Dear colleague,

The energy of fermions with pair interactions is a linear function of their two-particle reduced density matrix (2-RDM). I shall derive three positivity conditions on this matrix, the limits they put on your coincidence counts, and the lower bound they give for the ground-state energy. For two holes I shall prove that the bound is attained, and evaluate it for a model oxygen atom.

1. Premises

Take a finite number M of orthonormal spin orbitals, labelled p, q, r, s, and a fixed number N of fermions, with 2 ≤ N ≤ M. The annihilation and creation operators obey

a_p a†_q + a†_q a_p = δ_pq,   a_p a_q + a_q a_p = 0,   (1)

and n_p = a†_p a_p. The state is any N-particle density operator ρ = Σ_t w_t |t⟩⟨t|, with normalised vectors |t⟩ and weights w_t ≥ 0 that sum to 1. Averages are ⟨X⟩ = Tr(ρX). Summed orbital labels run independently over all M values unless I say otherwise. The one-particle matrix and the 2-RDM are

γ(p,r) = ⟨a†_p a_r⟩,   D(pq,rs) = ⟨a†_p a†_q a_s a_r⟩.   (2)

Taking the adjoint shows that D is Hermitian, with row pq and column rs. By (1) it is antisymmetric in p, q and in r, s. In Σ_q a†_p a†_q a_q a_r the number operator acts after a_r has removed one particle, so it gives N − 1. Hence

Σ_q D(pq,rq) = (N − 1) γ(p,r),   Σ_pq D(pq,pq) = N(N − 1).   (3)

I call any Hermitian array with this antisymmetry and this trace a trial matrix, and I define its γ by the first relation in (3). A trial matrix is N-representable if some ρ produces it through (2).

2. The three conditions

For any operator C, the average of C†C is a weighted sum of squared norms:

⟨C†C⟩ = Σ_t w_t ‖C|t⟩‖² ≥ 0.   (4)

Expand C = Σ_rs c_rs B_rs in a set of operators B_rs. Then (4) reads Σ c*_pq ⟨B†_pq B_rs⟩ c_rs ≥ 0 for all complex coefficients. The matrix ⟨B†_pq B_rs⟩ is therefore positive semidefinite, which I write as "≥ 0".

Products of two operators come in three kinds, which change the particle number by −2, +2 and 0. Cross terms between different kinds have zero average at fixed N, so each kind can be treated separately.

Removing two particles, B_rs = a_s a_r, gives the 2-RDM itself:

D ≥ 0.   (5)

Adding two particles, B_rs = a†_s a†_r, gives Q(pq,rs) = ⟨a_p a_q a†_s a†_r⟩. To express it through D, move the creation operators to the left with (1):

a_p a_q a†_s a†_r = δ_qs a_p a†_r − a_p a†_s a_q a†_r
  = δ_qs (δ_pr − a†_r a_p) − (δ_ps − a†_s a_p)(δ_qr − a†_r a_q).

The remaining product of four operators is

a†_s a_p a†_r a_q = δ_pr a†_s a_q − a†_r a†_s a_q a_p.

Inserting this and averaging gives

Q(pq,rs) = δ_pr δ_qs − δ_ps δ_qr − δ_qs γ(r,p) − δ_pr γ(s,q)
  + δ_ps γ(r,q) + δ_qr γ(s,p) + D(rs,pq),   Q ≥ 0.   (6)

Moving one particle, B_rs = a†_s a_r, gives G(pq,rs) = ⟨a†_p a_q a†_s a_r⟩. One use of (1) turns the operator into δ_qs a†_p a_r − a†_p a†_s a_q a_r, so

G(pq,rs) = δ_qs γ(p,r) − D(ps,rq),   G ≥ 0.   (7)

By (3), γ is linear in D, and the constant terms in (6) can be multiplied by 1 = Σ_pq D(pq,pq)/[N(N − 1)]. Thus Q and G are linear in D, and (6) and (7) define them for any trial matrix. The inequalities (5), (6) and (7) are necessary for N-representability, whatever the Hamiltonian.

3. What they say about your counts

Write f_p = ⟨n_p⟩ = γ(p,p). A positive semidefinite matrix has non-negative diagonal elements, and for p ≠ q these are

D(pq,pq) = ⟨n_p n_q⟩,
Q(pq,pq) = 1 − f_p − f_q + ⟨n_p n_q⟩,
G(pq,pq) = f_p − ⟨n_p n_q⟩,
G(qp,qp) = f_q − ⟨n_p n_q⟩.

Since n_p and n_q commute and have eigenvalues 0 and 1, these are the probabilities that you find both orbitals filled, both empty, p filled with q empty, and q filled with p empty. The first two limit the coincidence probability from below, the last two from above:

max(0, f_p + f_q − 1) ≤ ⟨n_p n_q⟩ ≤ min(f_p, f_q).   (8)

4. The lower bound on the energy

Let the Hamiltonian in these M orbitals be

H = Σ h(p,r) a†_p a_r + ½ Σ v(pq,rs) a†_p a†_q a_s a_r,

with Hermitian h and v. In v(pq,rs) one particle goes from r to p and the other from s to q. Averaging H and eliminating γ by (3) gives

E = Σ K(pq,rs) D(pq,rs) = Tr(KΓ₂),
K(pq,rs) = h(p,r) δ_qs/(N − 1) + ½ v(pq,rs),   (9)

where Γ₂ is the transpose of D.

Minimise (9) over trial matrices under (5), then under (5) and (6), then under all three conditions. Call the minima E_D, E_DQ and E_DQG. They exist because each allowed set is closed, is bounded by positivity and the fixed trace, and contains the 2-RDM of the ground state. That matrix gives E₀, the lowest N-particle eigenvalue of H, so no minimum exceeds E₀. An added condition cannot enlarge the set, and hence cannot lower the minimum:

E_D ≤ E_DQ ≤ E_DQG ≤ E₀.   (10)

5. Two holes attain the bound

Set s = q in (6) and sum over q, using (3) and Σ_q γ(q,q) = N. The coefficient of δ_pr is M − 1 − N. That of γ(r,p) is −M + 2 + (N − 1). Every trial matrix therefore obeys

Σ_q Q(pq,rq) = (M − N − 1) [δ_pr − γ(r,p)].   (11)

Now take N = M − 2. Summing (11) over p = r gives 2. Since Q is antisymmetric in each pair, its diagonal elements with p < q sum to 1.

Let |full⟩ be the state with all M orbitals filled. The vectors |pq⟩ = a_p a_q |full⟩ with p < q form an orthonormal basis of the N-particle space. Adding two particles to a vector of that space gives a multiple of |full⟩, so on that space

a_p a_q a†_s a†_r = a_p a_q |full⟩⟨full| a†_s a†_r = |pq⟩⟨rs|.

Averaging gives

Q(pq,rs) = ⟨rs|ρ|pq⟩.   (12)

Given any trial matrix with Q ≥ 0, read (12) as the definition of ρ. This ρ is positive semidefinite with unit trace, so it is a state, and it has the given Q. Because M − N − 1 = 1, equation (11) recovers γ from Q, and (6) then recovers D. The trial matrix is thus the 2-RDM of ρ. For two holes Q ≥ 0 is sufficient for N-representability, and

E_DQ = E_DQG = E₀.   (13)

6. A model oxygen atom

Take the minimal basis 1s, 2s, 2p, keep 1s and 2s filled, and omit spin–orbit coupling. Four electrons remain in six spin orbitals, so N = 4 and M = 6. The real 2p orbitals x, y, z share one radial function and one orbital energy in the spherical core. I set that energy and the core energy to zero, so h = 0.

The Coulomb interaction conserves each electron's spin. For spatial labels i, j, k, l, rotational invariance makes v a combination of three products of deltas. For real orbitals v is unchanged when i and k are exchanged, which equates two of the coefficients:

v(ij,kl) = U δ_ik δ_jl + J (δ_il δ_jk + δ_ij δ_kl).

I assume U = 20 eV and J = 1.2 eV, so the energies below are the model's.

The first term multiplying J exchanges the two spatial orbitals. The second is three times the projector on (xx + yy + zz)/√3. An electron pair therefore has energy U − J in the nine triplet states (³P), U + J in five singlets (¹D), and U + 4J in the remaining singlet (¹S).

These are the eigenvalues of the real symmetric matrix V(pq,rs) = v(pq,rs) − v(pq,sr) on the 15 pairs p < q. Write tr for the trace and I for the unit matrix on these pairs. Then (9) becomes E = ¼ Σ V(pq,rs) D(pq,rs) = tr(VD), with tr D = 6. For p = iσ, q = jτ, r = kσ′ and s = lτ′, with Greek spin labels, the triplet projector is

Π(pq,rs) = ½ (δ_ik δ_jl − δ_il δ_jk)(δ_σσ′ δ_ττ′ + δ_στ′ δ_τσ′),

and it obeys Σ_q Π(pq,rq) = 3δ_pr.

First impose D ≥ 0 alone. In the eigenbasis of V the diagonal elements of D are non-negative and sum to 6, so E ≥ 6(U − J). The trial matrix D₁ = (2/3)Π reaches this value and has γ(p,r) = (2/3)δ_pr. Hence E_D = 6U − 6J.

Now add Q ≥ 0. Summing the direct and exchange parts of V gives

Σ_q V(pq,rq) = [2(3U + 2J) − (U + 4J)] δ_pr = 5U δ_pr.

Multiply (6) by ¼V(pq,rs) and sum over all labels. The products of deltas give 15U, each of the four γ terms gives −5U, and the last term gives E. Therefore

E = 5U + tr(VQ) ≥ 6U − J,

because Q ≥ 0 and tr Q = 1. The trial matrix D₂ = I/3 + Π/9 also has γ(p,r) = (2/3)δ_pr. For it (6) reduces to Q = D₂ − I/3 = Π/9, which reaches the limit. By (13), E_DQG = E₀ = 6U − J.

To test G, choose C = n_x↑ + n_x↓ − n_y↑ − n_y↓ in (4). Equation (7) gives G(pp,qq) = δ_pq f_p + D(pq,pq). For either trial matrix the mean square is then

⟨C†C⟩ = 8/3 + 4 [⟨n_x↑ n_x↓⟩ − ⟨n_x↑ n_y↑⟩ − ⟨n_x↑ n_y↓⟩].

The two matrices give these values:

Energy: 112.8 eV for D₁, 118.8 eV for D₂.
⟨n_x↑ n_x↓⟩: 0 for D₁, 0.333 for D₂.
⟨n_x↑ n_y↑⟩: 0.667 for D₁, 0.444 for D₂.
⟨n_x↑ n_y↓⟩: 0.333 for D₁, 0.389 for D₂.
⟨C†C⟩: -1.333 for D₁, 0.667 for D₂.

With every f_p equal to 2/3, equation (8) confines your coincidence probabilities between 1/3 and 2/3. The matrix D₁ falls below this range for two electrons in one spatial orbital, so it violates Q ≥ 0. It respects the upper limit for all pairs and yet has a negative mean square, so G ≥ 0 is stronger than its diagonal inequalities. No state of four electrons produces D₁, and its energy lies 6.0 eV below E₀.

As the energy rises along the straight line of trial matrices through D₁ and D₂, the three plotted averages turn non-negative one after another, with U = 20 eV, J = 1.2 eV and every f_p = 2/3 held fixed. The probability that x↑ and x↓ are both filled crosses zero at E_D = 112.8 eV, and the mean square ⟨C†C⟩, drawn divided by 4, at 116.8 eV. The probability that both are empty, a diagonal element of Q, stays negative all the way up to E₀ = 118.8 eV.

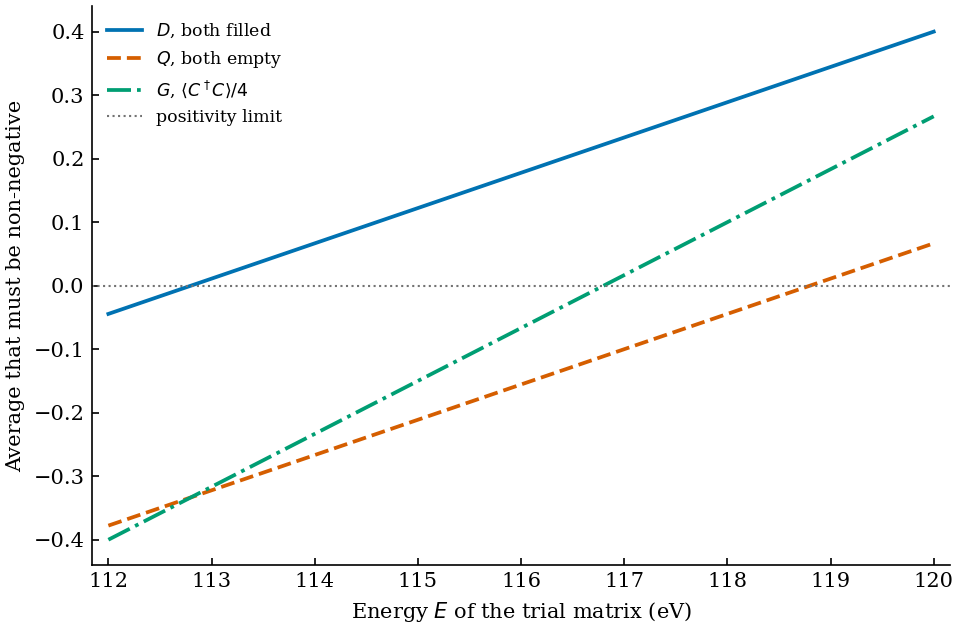

The matrix D₂ belongs, by (12), to the equal mixture of the nine ³P ground states. Direct diagonalisation of H for four electrons gives E₀ = 118.8 eV, equal to the bound E_DQG = 118.8 eV.

Yours sincerely,
your colleague in theory